Contact-resistance limit on thin-film thermoelectric coolers

1. The result

A thermoelectric leg of length L, resistivity ρ, thermal conductivity κ and Seebeck coefficient S has the figure of merit Z = S²/(ρκ). Give it a contact of specific resistance rc (resistance times area) at each end and hold the hot end at the temperature Th. Put no heat load on the cold end, and choose the current that makes that end coldest. Its temperature Tc then obeys

    ΔTmax = Th − Tc = (Z Tc²/2) / (1 + 2rc/(ρL)).    (1)

The contacts enter through one length, L₀ = 2rc/ρ. Compared at the same Tc, a leg shorter than L₀ gives less than half the temperature depression that it would give with resistance-free contacts. The heat flux that the leg can pump at zero temperature difference behaves the other way: it rises as the leg is shortened, and approaches a ceiling set by rc.

A network of three temperature nodes gives (1) in closed form, and the heat equation of the continuous leg gives the same expression.

2. Premises and conventions

The system is a model of a barrier cooler of the InGaAs/InGaAsP kind, placed beside a laser on an InP substrate. The barrier layer is the leg. The conducting layers on its two faces are the leads, the substrate is the heat sink, and the laser supplies the heat load on the cold plate.

The coordinate x runs from the cold end, x = 0, to the hot end, x = L. Temperatures are absolute, and ΔT = Th − Tc is positive when the device cools. All currents and heat flows are per unit area: J is the current density along x, and q ≥ 0 is the load delivered to the cold plate. The Seebeck coefficient of the leg is measured relative to that of the leads. Reversing the signs of S and J together changes no heat flow, so we take S > 0 and J ≥ 0.

The premises are these.

(a) The state is steady and one-dimensional, and no heat crosses the sides of the leg.

(b) Transport in the leg is local and linear. The coefficients S, ρ and κ depend on neither position nor temperature.

(c) Each contact is an ohmic sheet of zero thickness and zero thermal resistance. The cold contact releases the heat rc J² at x = 0, and the hot contact releases rh J² at x = L. Equal contacts have rh = rc.

(d) The sink holds the hot end at Th, whatever heat it receives.

(e) The leads generate no heat and conduct none to the cold plate.

With the Kelvin relation, which makes the Peltier coefficient equal to ST, premise (b) gives the heat flux Q and the electric field E in the leg:

    Q = S T J − κ dT/dx,    E = ρJ + S dT/dx.    (2)

Energy conservation requires dQ/dx = EJ. Since S and J are uniform, the term SJ dT/dx appears on both sides and cancels, leaving

    d/dx (−κ dT/dx) = ρJ².    (3)

The Joule heat is thus the one source for conduction inside the leg. The Peltier term acts at the ends, where it takes S Tc J from the cold plate and gives S Th J to the sink.

3. The three-node model

The nodes are the cold plate at Tc, the middle of the leg at Tm, and the sink at Th. The first two temperatures are unknown. Per unit area, the whole leg has the electrical resistance r = ρL and the thermal conductance k = κ/L. Each half of the leg has the conductance 2k. One such link joins the cold node to the middle node, and another joins the middle node to the sink.

The Joule heat of the leg, rJ², is placed on the middle node. Without that node, the division of this heat between the two ends would have to be postulated. With it, the division follows from the heat balances.

The cold node receives the load, the heat of its contact and the heat conducted from the middle, and it loses the Peltier heat. The middle node passes its Joule heat to its two neighbours:

    q + rc J² + 2k(Tm − Tc) = S Tc J,    (4a)

    rJ² = 2k(Tm − Tc) + 2k(Tm − Th).    (4b)

At fixed J these are two linear equations for Tc and Tm. Their coefficient matrix has the rows (2k + SJ, −2k) and (−2k, 4k). Its determinant, 4k(k + SJ), is positive, so the solution is unique. Equation (4b) gives

    Tm = (Tc + Th)/2 + rJ²/(4k).    (5)

The heat conducted into the cold node is therefore 2k(Tm − Tc) = kΔT + rJ²/2. Half of the leg's Joule heat returns to the cold end. Inserting this in (4a) gives the cold-end balance

    q = S Tc J − bJ² − kΔT,    with b = r/2 + rc.    (6)

Solving for the cold temperature,

    Tc = (k Th + q + bJ²)/(k + SJ).    (7)

The sink receives the Peltier heat, the heat of the hot contact and the conducted heat 2k(Tm − Th). Their sum is

    qh = S Th J + (r/2 + rh)J² − kΔT.    (8)

Subtracting (6) from (8) gives qh − q = JV, where V = SΔT + (r + rc + rh)J is the voltage across the device. The network therefore conserves energy: the sink takes up the load plus the electrical power.

4. The best current

The Peltier term in (6) is linear in J and the Joule term is quadratic, so there is a best current. Differentiating (7) at fixed Th and q,

    dTc/dJ = [bSJ² + 2bkJ − S(k Th + q)]/(k + SJ)².

The numerator is negative at J = 0 and increases without bound with J. It has one positive zero, and that zero is the minimum of Tc. By (7) the numerator also equals (k + SJ)(2bJ − S Tc), so the best current is

    J* = S Tc/(2b) = S Tc/(ρL + 2rc).    (9)

At this current the returning Joule heat bJ*² is half of the Peltier heat S Tc J*. The other half is left to carry the load and to balance conduction:

    q + κΔT/L = S²Tc²/[2(ρL + 2rc)].    (10)

Set q = 0, multiply by L/κ and take ρL out of the bracket. The result is (1), which can be written as

    ΔTmax = Ze Tc²/2,    with Ze = Z L/(L + L₀).    (11)

The contacts thus replace Z by a smaller effective figure of merit Ze. At a given Tc the leg keeps the fraction L/(L + L₀) of its contact-free depression, and this fraction is 1/2 at L = L₀. To keep at least a fraction f, the contact must satisfy rc ≤ ρL(1 − f)/(2f). For f = 9/10 this reads rc ≤ ρL/18.

The hot contact resistance rh does not appear in (6). The factor 2 in L₀ is the ratio of two shares: all of the cold contact's heat reaches the cold node, against half of the leg's heat. For unequal contacts, (1) therefore holds with rc taken as the resistance of the cold one, while the hot one adds to the voltage and to the heat rejected. For equal contacts, 2b coincides with the total series resistance, and the voltage at the best current is V = SΔT + S Tc = S Th for every length.

Equation (10) also gives the bound

    ΔTmax < S²Tc²L/(4κ rc),

which is approached as L/L₀ → 0. The bound is proportional to L and does not contain ρ. Lowering the resistivity at fixed S and κ raises Z without limit, but it cannot lift the depression past this value.

5. The solution at fixed sink temperature

Equation (11) has Tc on both sides. For a given sink it is the quadratic Ze Tc²/2 + Tc − Th = 0. With the abbreviation s = √(1 + 2Ze Th), its positive root and the corresponding depression and current are

    Tc = 2Th/(s + 1),    ΔTmax = Th (s − 1)/(s + 1),    J* = (k/S)(s − 1).    (12)

The depression increases with s, s increases with Ze, and Ze increases with L. The no-load depression thus grows steadily with length. It tends to the contact-free value ΔT₀ = Th (s₀ − 1)/(s₀ + 1), where s₀ = √(1 + 2Z Th).

Two coolers on the same sink have different cold temperatures, so the length that halves the depression at fixed Th differs from L₀. To find it, write (11) as Ze = 2ΔTmax/(Th − ΔTmax)². Evaluate this once for ΔT₀/2 and once for ΔT₀, and divide:

    Ze/Z = (1/2)[(Th − ΔT₀)/(Th − ΔT₀/2)]² = 8/(s₀ + 3)².

Since Z/Ze = 1 + L₀/L, the halving length is

    Lhalf = 8L₀/[(s₀ + 3)² − 8].    (13)

Because s₀ > 1, this is shorter than L₀, and it tends to L₀ as Z Th → 0. On a given sink, legs shorter than Lhalf lose more than half of their no-load depression.

6. Comparison with the continuous leg

For uniform ρ and κ, the solution of (3) with the end temperatures Tc and Th is the parabola

    T(x) = Tc + ΔT x/L + ρJ² x(L − x)/(2κ).    (14)

The heat entering the leg at its cold end is the load plus the heat of the contact, so q + rc J² = Q(0). The slope of (14) at x = 0 is ΔT/L + ρJ²L/(2κ), and (2) then gives

    q = S Tc J − (ρL/2 + rc)J² − κΔT/L.

This is (6), term by term. In the same way, Q(L) + rh J² reproduces (8). The three-node model and the continuous leg have the same cold temperature, rejected heat and voltage at every current and load, and so both give (1).

They differ in the interior. The parabola at x = L/2 lies above the mean of the end temperatures by rJ²/(8k), whereas the middle node (5) lies above it by twice that amount. The node temperature Tm is the height at which the two end tangents of the parabola meet, at x = L/2. The two links of the network therefore have the same slopes as the parabola has at its ends, and those slopes fix the heat conducted into the cold plate and the sink.

The general statement covers a barrier built from several layers. Relax premise (b) so that ρ and κ depend on x, while S stays uniform. Write φ = −κ dT/dx for the conducted flux. Equation (3) gives φ(x) = φ(0) + J² ∫₀ˣ ρ(x′) dx′. Divide by κ(x), integrate over the leg, and exchange the order of the double integral:

    −ΔT = Θ φ(0) + Θ J² ∫₀ᴸ ρ(x) w(x) dx,

    Θ = ∫₀ᴸ dx/κ(x),    w(x) = (1/Θ) ∫ₓᴸ dx′/κ(x′).

Here Θ is the thermal resistance of the leg times its area, and w(x) is the fraction of it that lies between x and the sink. The cold-end condition q + rc J² = S Tc J + φ(0) becomes

    q = S Tc J − [rc + ∫₀ᴸ ρ(x) w(x) dx] J² − ΔT/Θ.    (15)

Heat released at x thus loads the cold end with the weight w(x). The weight is 1 at the cold contact and 0 at the hot contact. Equation (15) has the form of (6), with k = 1/Θ and with b equal to the bracket, so (7), (9) and (12) carry over with Ze = S²/(2bk).

If the stack is mirror-symmetric about its middle, then w(x) + w(L − x) = 1, and the integral in (15) is half of ∫₀ᴸ ρ dx. Equation (1) then holds with ρ replaced by its average over the length and κ replaced by L/Θ. The three-node model puts the whole Joule heat of the leg at the point where w = 1/2, so it reproduces the cold-end balance of every such symmetric stack.

7. Pumped heat flux and the best length under load

Return to the uniform leg. At fixed Tc and ΔT, the load (6) is largest at the current (9), so (10) gives the largest load that the leg can carry. At ΔT = 0 this load is

    q₀ = qlim L₀/(L + L₀),    with qlim = S²Tc²/(4rc).    (16)

Without contact resistance, q₀ would be S²Tc²/(2ρL) and would grow without bound as the leg is shortened. With it, q₀ rises to the ceiling qlim, which depends on neither ρ nor κ. At a given Tc, the fraction L/(L + L₀) of the contact-free depression and the fraction L₀/(L + L₀) of the flux ceiling add up to 1. A leg of length L₀ has half of each.

For a load q > 0, define u = q/qlim. Equation (10) becomes

    ΔT = (Z Tc²/2) [L/(L + L₀) − uL/L₀].    (17)

If u ≥ 1, the bracket is negative for every length, and no leg holds the plate below the sink temperature. If u < 1, the bracket is a concave function of L whose derivative vanishes where L₀²/(L + L₀)² = u. The best length and its depression are

    Lopt = L₀ (1/√u − 1),    ΔT = (Z Tc²/2)(1 − √u)².    (18)

To express these for a given sink, introduce the temperature Tq = 2√(rc q)/S, so that √u = Tq/Tc. The warmest sink from which a given Tc can be reached is then Th = Tc + (Z/2)(Tc − Tq)². This increases with Tc for Tc > Tq, so its inverse gives the lowest Tc for a given sink. For Tq < Th,

    Tc = Tq + [√(1 + 2Z(Th − Tq)) − 1]/Z,    Lopt = L₀ (Tc/Tq − 1).    (19)

For any other length, note that (7) contains the sink temperature and the load in the combination Th + q/k. The lowest cold temperature under load is therefore the Tc of (12), with Th replaced by Th + q/k both there and in s.

8. Numbers for a model cooler

We assume S = 0.2 mV/K, ρ = 0.01 Ω cm, κ = 4 W/(m K) and rc = rh = 1.0 × 10⁻⁶ Ω cm². These are assumed parameters of the model, and the results below belong to the model and not to any particular InGaAsP layer. The sink is at Th = 300 K.

The figure of merit is Z = 1.00 × 10⁻⁴ K⁻¹, so Z Th = 0.0300. The contact-free depression is ΔT₀ = 4.37 K. The contact length is L₀ = 2 μm, and (13) gives Lhalf = 1.94 μm. The flux ceiling at Tc = Th is qlim = 900 W/cm².

In the table, ΔTmax and J* are the no-load values from (12). The last column is q₀ from (16) at Tc = Th.

    L (μm) | L/(L + L₀) | ΔTmax (K) | ΔTmax/ΔT₀ | J* (kA/cm²) | q₀ (W/cm²)
    0.2 | 0.091 | 0.41 | 0.093 | 27.2 | 818
    1 | 0.333 | 1.49 | 0.340 | 19.9 | 600
    2 | 0.500 | 2.22 | 0.507 | 14.9 | 450
    5 | 0.714 | 3.15 | 0.720 | 8.5 | 257
    20 | 0.909 | 3.98 | 0.911 | 2.7 | 82

The fourth column exceeds the second in every row. On the same sink, the cooler with contact resistance has the warmer cold plate, and so it has the larger factor Tc² in (1). From the longest leg to the shortest, the depression falls by a factor of 9.8 while q₀ rises by a factor of 10.

Take the leg of length 1 μm at its best current and with no load. The Peltier effect removes 1188 W/cm² from the cold plate. The cold contact returns 396 W/cm², the Joule heat of the leg returns 198 W/cm², and the conduction term kΔT returns 594 W/cm². The contact returns twice as much as the leg, because L₀/L = 2. For this leg to keep 9/10 of its contact-free depression at the same Tc, rc would have to fall to 5.6 × 10⁻⁸ Ω cm².

For the same leg and current, the two descriptions compare as follows.

    Quantity | three nodes | continuous leg
    Cold temperature (K) | 298.515 | 298.515
    Heat to the sink (W/cm²) | 1194 | 1194
    Temperature at x = L/2 (K) | 299.505 | 299.381

The end quantities agree, and the middle temperatures differ by rJ²/(8k) = 0.124 K.

Now let the laser deliver an assumed load of q = 100 W/cm² to the cold plate, so that Tq = 100 K. Equation (19) gives a best length of 3.96 μm and a depression of 1.96 K. Under the same load, the leg of 1 μm reaches a depression of 1.24 K. The leg of 20 μm has the largest no-load depression in the table, but its q₀ is below the load, and at its best current the plate stays 0.885 K above the sink temperature.

The no-load depression grows steadily with length and reaches about half of ΔT₀ at L₀ = 2 μm, whereas each loaded curve passes through a maximum, which falls and moves to shorter legs as the load rises. The curves show ΔT at the best current for the model cooler, with Th = 300 K and rc = 1.0 × 10⁻⁶ Ω cm², at zero load and at q = 25, 50 and 100 W/cm². For legs much shorter than L₀, the contacts leave little depression at any of these loads.

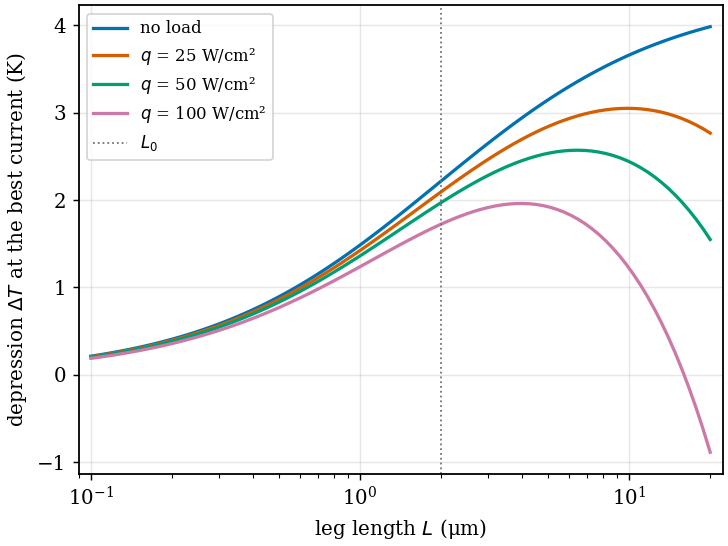

9. Range of validity

Equation (1) holds under premises (a) to (e), at zero load and at the current (9), for any value of rc/(ρL) and of Z Th. It extends to mirror-symmetric layered legs of uniform S, with the averages given in section 6. For layered legs of uniform S without that symmetry, (15) supplies b and k, and the no-load depression at the best current is S²Tc²/(4bk).